# Generation–recombination noise of a partly ionised donor population

I take a uniform sample of volume $V$ at temperature $T$, with $N_d$ donors, no acceptors and no holes. Each donor has one level, an energy $E_d$ below the conduction-band edge, which holds at most one electron of either spin. The $N$ free electrons are nondegenerate. The sample stays neutral, its contacts replacing each electron that leaves, so $N$ donors are ionised and $N_d-N$ are neutral. Capital $N$ denotes a number, lower-case $n$ a density, and $q$ the elementary charge.

I treat $N(t)$ as a Markov process with steps of $\pm1$. Each neutral donor emits its electron at a rate $\gamma$. Each pair of a free electron and an ionised donor recombines at a rate $\rho=c_n/V$, where $c_n$ is the capture coefficient. The total generation and recombination rates are then

$$g(N)=\gamma\,(N_d-N),\qquad r(N)=\rho N^2. \tag{1}$$

## Problem 1. The stationary distribution

*Find the stationary probability $P_N$ of having $N$ free electrons, and fix the ratio $K=\gamma/\rho$ from thermal equilibrium.*

**Solution.** The net probability flow from $N$ to $N+1$ is $J_N=g(N)P_N-r(N+1)P_{N+1}$, and the master equation reads

$$\frac{dP_N}{dt}=J_{N-1}-J_N. \tag{2}$$

In the stationary state all $J_N$ are equal. Nothing flows below $N=0$, so they all vanish, and

$$\frac{P_{N+1}}{P_N}=\frac{K\,(N_d-N)}{(N+1)^2},\qquad P_N\propto\binom{N_d}{N}\frac{K^N}{N!}. \tag{3}$$

To find $K$, I count the equilibrium states with energies measured from the band edge. There are $\binom{N_d}{N}$ ways to choose the ionised donors. Each neutral donor carries the weight $2e^{E_d/k_BT}$, the 2 coming from spin. The free electrons contribute $(n_cV)^N/N!$, where $n_c$ is the effective density of states for a density-of-states mass $m_d$ that includes all valleys. The product of these three factors has the form (3), with

$$K=n_1V,\qquad n_1=\frac{n_c}{2}\,e^{-E_d/k_BT},\qquad n_c=2\left(\frac{2\pi m_dk_BT}{h^2}\right)^{3/2}. \tag{4}$$

The emission rate is therefore tied to the capture coefficient by $\gamma=c_nn_1$.

## Problem 2. Operating point and relaxation time

*Find the number $N_0$ at which the two rates balance, and the time in which a small deviation from it decays.*

**Solution.** Setting $g(N_0)=r(N_0)\equiv g_0$ gives $N_0^2=K(N_d-N_0)$, whose positive root is

$$N_0=\tfrac12\left(\sqrt{K^2+4KN_d}-K\right). \tag{5}$$

I put $\delta=N-N_0$ into (1) and obtain

$$g-r=-\frac{\delta}{\tau}-\rho\,\delta^2,\qquad \frac1\tau=r'(N_0)-g'(N_0)=2\rho N_0+\gamma.$$

Eliminating $\gamma=\rho N_0^2/(N_d-N_0)$, or alternatively writing $n_0=N_0/V$, I get two forms of the rate:

$$\frac1\tau=\rho N_0\,\frac{2N_d-N_0}{N_d-N_0}=c_n\,(2n_0+n_1). \tag{6}$$

Multiplying (2) by any function $\varphi(N)$ and summing over $N$ gives

$$\frac{d\langle\varphi\rangle}{dt}=\Big\langle g(N)\,[\varphi(N+1)-\varphi(N)]+r(N)\,[\varphi(N-1)-\varphi(N)]\Big\rangle. \tag{7}$$

For $\varphi=\delta$ the right side is $\langle g-r\rangle$. I now assume $N_0\gg1$ and linearise the rates about $N_0$, which means dropping $\rho\delta^2$ from $r$; I bound this term in Problem 3. Then

$$\frac{d\langle\delta\rangle}{dt}=-\frac{\langle\delta\rangle}{\tau}. \tag{8}$$

A deviation decays on average as $e^{-t/\tau}$, and the stationary mean of $N$ is $N_0$.

## Problem 3. The variance

*Find $\operatorname{var}N$, follow it as a function of the ionised fraction $x=N_0/N_d$, and check the linearisation.*

**Solution.** With $\varphi=\delta^2$, a step up changes $\varphi$ by $2\delta+1$ and a step down by $-2\delta+1$. Equation (7) becomes

$$\frac{d\langle\delta^2\rangle}{dt}=2\langle\delta\,(g-r)\rangle+\langle g+r\rangle.$$

For linearised rates in the stationary state, the first term is $-2\operatorname{var}N/\tau$. The second is $2g_0$, because $\langle\delta\rangle=0$. Their sum vanishes, so $\operatorname{var}N=g_0\tau$. With $g_0=\rho N_0^2$ and (6),

$$\boxed{\operatorname{var}N=\frac{N_0\,(N_d-N_0)}{2N_d-N_0}} \tag{9}$$

I can reach this by a second route. The weights in (3) depend on $K$ through $K^N$, so $\operatorname{var}N=\partial\langle N\rangle/\partial\ln K$. I replace $\langle N\rangle$ by $N_0$ and differentiate $\ln K=2\ln N_0-\ln(N_d-N_0)$. This gives $1/\operatorname{var}N=2/N_0+1/(N_d-N_0)$, which is (9) again.

The Fano factor, the variance divided by the mean, is

$$F=\frac{\operatorname{var}N}{N_0}=\frac{1-x}{2-x}. \tag{10}$$

It tends to $1/2$ as $x\to0$ and falls to zero as $x\to1$. The variance per donor, $x(1-x)/(2-x)$, vanishes at both ends. Its derivative is zero where $x^2-4x+2=0$, so it peaks at $x=2-\sqrt2$ with the value $3-2\sqrt2$.

The term I dropped stands to the term I kept in the ratio $\rho\tau|\delta|=|\delta|/(2N_0+K)$. Since $F<1/2$, this ratio is below $1/\sqrt{8N_0}$ for a deviation of one standard deviation. The linearisation is thus consistent with the premise $N_0\gg1$.

## Problem 4. The spectrum

*Find the spectral density of $N$. Use the one-sided convention, in which the integral over $0\le f<\infty$ equals the variance.*

**Solution.** The process is Markovian, so (8) also governs the mean of $\delta(t)$ conditioned on a starting value $\delta(0)$. That mean is $\delta(0)e^{-t/\tau}$ for $t\ge0$. I multiply by $\delta(0)$, average over the stationary distribution, and use the fact that a stationary autocorrelation is even in time:

$$\langle\delta(0)\,\delta(t)\rangle=\operatorname{var}N\;e^{-|t|/\tau}.$$

The one-sided Wiener–Khinchin theorem gives

$$S_N(f)=4\int_0^\infty\langle\delta(0)\,\delta(t)\rangle\cos(2\pi ft)\,dt=4\operatorname{var}N\;\operatorname{Re}\frac{1}{1/\tau-2\pi if},$$

and hence

$$\boxed{S_N(f)=\frac{4\,\tau\operatorname{var}N}{1+(2\pi f\tau)^2}} \tag{11}$$

The substitution $u=2\pi f\tau$ turns the integral over frequency into $(2/\pi)\operatorname{var}N\int_0^\infty du/(1+u^2)=\operatorname{var}N$, as the convention requires. The spectrum falls to half its plateau at the corner frequency $f_c=1/(2\pi\tau)$. For $f\gg f_c$ it approaches $g_0/(\pi f)^2$, so the tail is set by the rate of generation events.

## Problem 5. A check without linearisation

*For a small system with $N_d$ = 40 and $K$ = 20, compare (6) and (9) with the full master equation.*

**Solution.** Equation (5) gives $N_0$ = 20. From (9) I get a variance of 6.67, and from (6) a rate $1/\tau$ of 60 in units of $\rho$.

Summing the distribution (3) directly gives a mean of 19.89 and a variance of 6.72.

For the rate I write (2) as $d\mathbf P/dt=-M\mathbf P$. Dividing each component by the square root of its stationary probability makes $M$ symmetric, with diagonal entries $g(N)+r(N)$ and neighbouring entries $-\sqrt{g(N)\,r(N+1)}$. Its zero eigenvalue belongs to the stationary state. The next eigenvalue is the slowest relaxation rate, and diagonalisation gives 59.7 in units of $\rho$. For this system the linearised variance and rate both agree with the full ones to within 1 percent.

## Problem 6. Noise at the terminals

*A bar of length $L$ is held at a fixed voltage $U$. Find its generation–recombination current noise and compare it with its thermal noise.*

**Solution.** I assume a uniform field $\mathcal E=U/L$ and a mobility $\mu$ that is independent of $N$, field and frequency. I also assume that the bias leaves $\gamma$, $\rho$ and the electron temperature at their equilibrium values.

Each electron drifts at $\mu\mathcal E$ and contributes $q\mu\mathcal E/L$ to the current. The mean conductance is then $G=q\mu N_0/L^2$, the mean current is $I_0=GU$, and a number fluctuation changes the current by $I_0\delta/N_0$. From (10) and (11),

$$S_I^{\rm gr}(f)=\frac{I_0^2}{N_0^2}\,S_N(f)=\frac{4I_0^2F\tau}{N_0\,[1+(f/f_c)^2]}. \tag{12}$$

For $hf\ll k_BT$, Nyquist's theorem gives the thermal noise $S_I^{\rm th}=4k_BTG$. I take the velocity fluctuations behind it to be uncorrelated with $N$, so the two spectra add. Using $I_0^2/(GN_0)=q\mu\mathcal E^2$, I find their ratio:

$$\eta(f)=\frac{S_I^{\rm gr}}{S_I^{\rm th}}=\frac{\eta_0}{1+(f/f_c)^2},\qquad \eta_0=\frac{q\mu\mathcal E^2F\tau}{k_BT}. \tag{13}$$

Both $F$ and $\tau$ are fixed by densities and by $c_n$, so at a given field the dimensions of the bar drop out of $\eta$. The noise temperature, defined by equating the total spectrum to $4k_BT_nG$, is $T_n=T(1+\eta)$.

The plateau equals the thermal noise at a field $\mathcal E_1$. At higher fields the two spectra cross at a frequency $f_\times$. Setting $\eta_0=1$ and $\eta(f_\times)=1$ in turn gives

$$\mathcal E_1=\sqrt{\frac{k_BT}{q\mu F\tau}},\qquad f_\times=f_c\sqrt{\eta_0-1}. \tag{14}$$

## Problem 7. A phosphorus-doped silicon resistor at 50 K

*A bar of length 1 mm and cross-section 0.01 mm² holds a donor density of 10¹⁵ cm⁻³ and is biased at 5 V. Find its noise across the radio-frequency range.*

**Solution.** I represent the phosphorus-doped silicon by the model above with four assumed parameters, so the results that follow are the model's:

- donor ionisation energy $E_d$ = 45 meV;
- density-of-states mass $m_d$ = 1.1 electron masses;
- capture coefficient $c_n$ = 1 × 10⁻⁶ cm³/s;
- mobility $\mu$ = 1 × 10⁴ cm²/(V s).

**Ionisation.** Equation (4) gives $n_c$ = 1.97 × 10¹⁸ cm⁻³ and $n_1$ = 2.87 × 10¹³ cm⁻³. From (5), $n_0$ = 1.56 × 10¹⁴ cm⁻³, an ionised fraction $x$ = 0.156. The ratio $n_0/n_c$ = 7.9 × 10⁻⁵ meets the premise of nondegeneracy.

**Number fluctuations.** The bar contains 1.00 × 10¹⁰ donors and on average 1.56 × 10⁹ free electrons, which meets the premise $N_0\gg1$. Equation (9) gives $\operatorname{var}N$ = 7.12 × 10⁸, so $F$ = 0.458 and the relative rms fluctuation of $N$ is 1.7 × 10⁻⁵. Equation (6) gives $\tau$ = 2.94 ns, which puts the corner at 54.1 MHz. The plateau of (11) is $S_N(0)$ = 8.38 Hz⁻¹.

**Terminal noise.** The resistance is $1/G$ = 4010 Ω and the current is 1.25 mA. The thermal noise is 6.88 × 10⁻²⁵ A²/Hz, while the plateau of (12) is 5.38 × 10⁻²⁴ A²/Hz. Their ratio is $\eta_0$ = 7.81, for a low-frequency noise temperature of 441 K. At higher frequencies I find:

| $f$ (MHz) | $S_I^{\rm gr}$ (A²/Hz) | $\eta$ | $T_n$ (K) |
|---|---|---|---|
| 10 | 5.20 × 10⁻²⁴ | 7.56 | 428 |
| 100 | 1.22 × 10⁻²⁴ | 1.77 | 138 |
| 1000 | 1.57 × 10⁻²⁶ | 0.0228 | 51.1 |

At the highest of these frequencies $hf/k_BT$ = 9.6 × 10⁻⁴, which meets the condition for Nyquist's formula.

The applied field of 50 V/cm exceeds $\mathcal E_1$ = 17.9 V/cm, so (14) gives a crossing, at $f_\times$ = 141 MHz. Below that frequency the donors produce more noise in the model resistor than the thermal motion does, and at 1000 MHz they add 2.3 percent to the thermal noise. Since $\eta_0$ scales as $U^2$, lowering the bias below 1.79 V brings the generation–recombination noise under the thermal noise at every frequency.

The current noise $S_I$ of the model resistor is plotted against frequency at $T$ = 50 K and $U$ = 5 V, with its generation–recombination part (12) and its thermal part shown separately. The generation–recombination part starts from a plateau 7.81 times the thermal level, drops to half of that plateau at $f_c$ = 54.1 MHz and crosses the thermal level at $f_\times$ = 141 MHz. At higher frequencies it falls as $1/f^2$, and the total settles on $4k_BTG$.

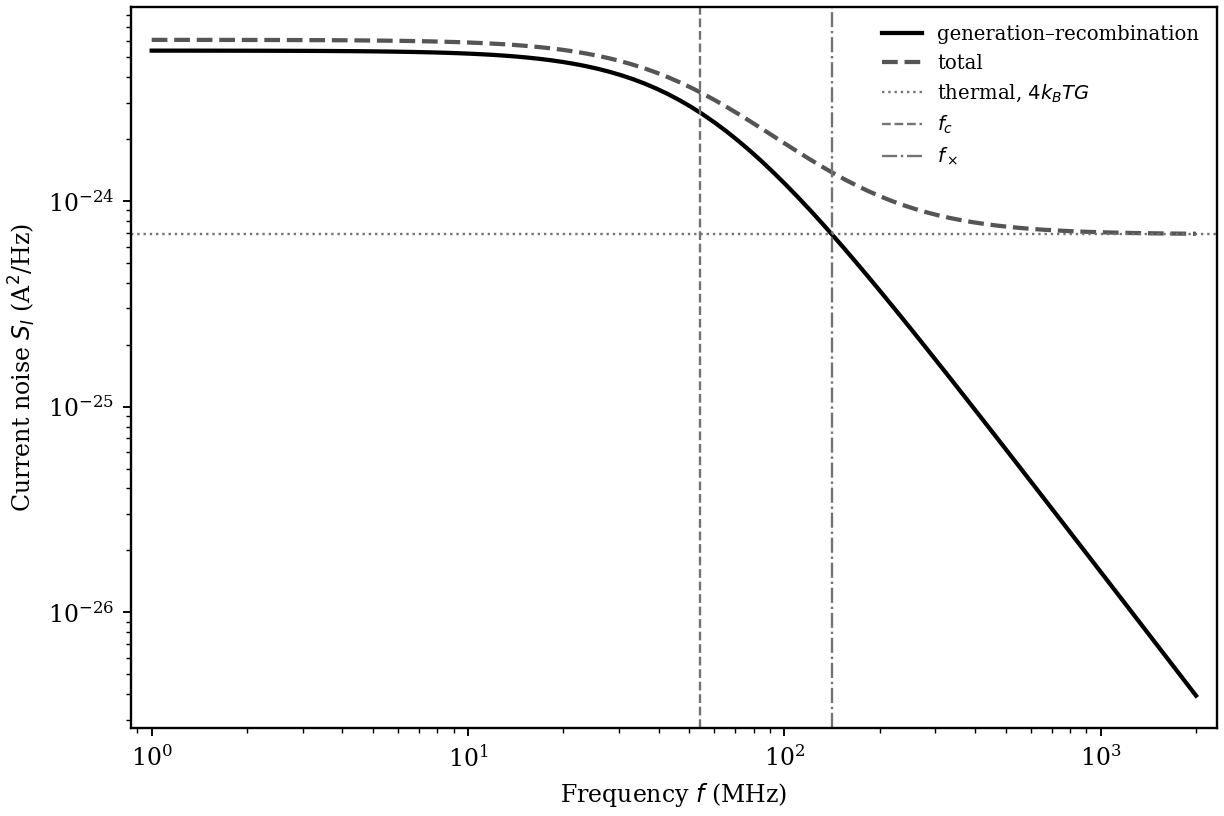

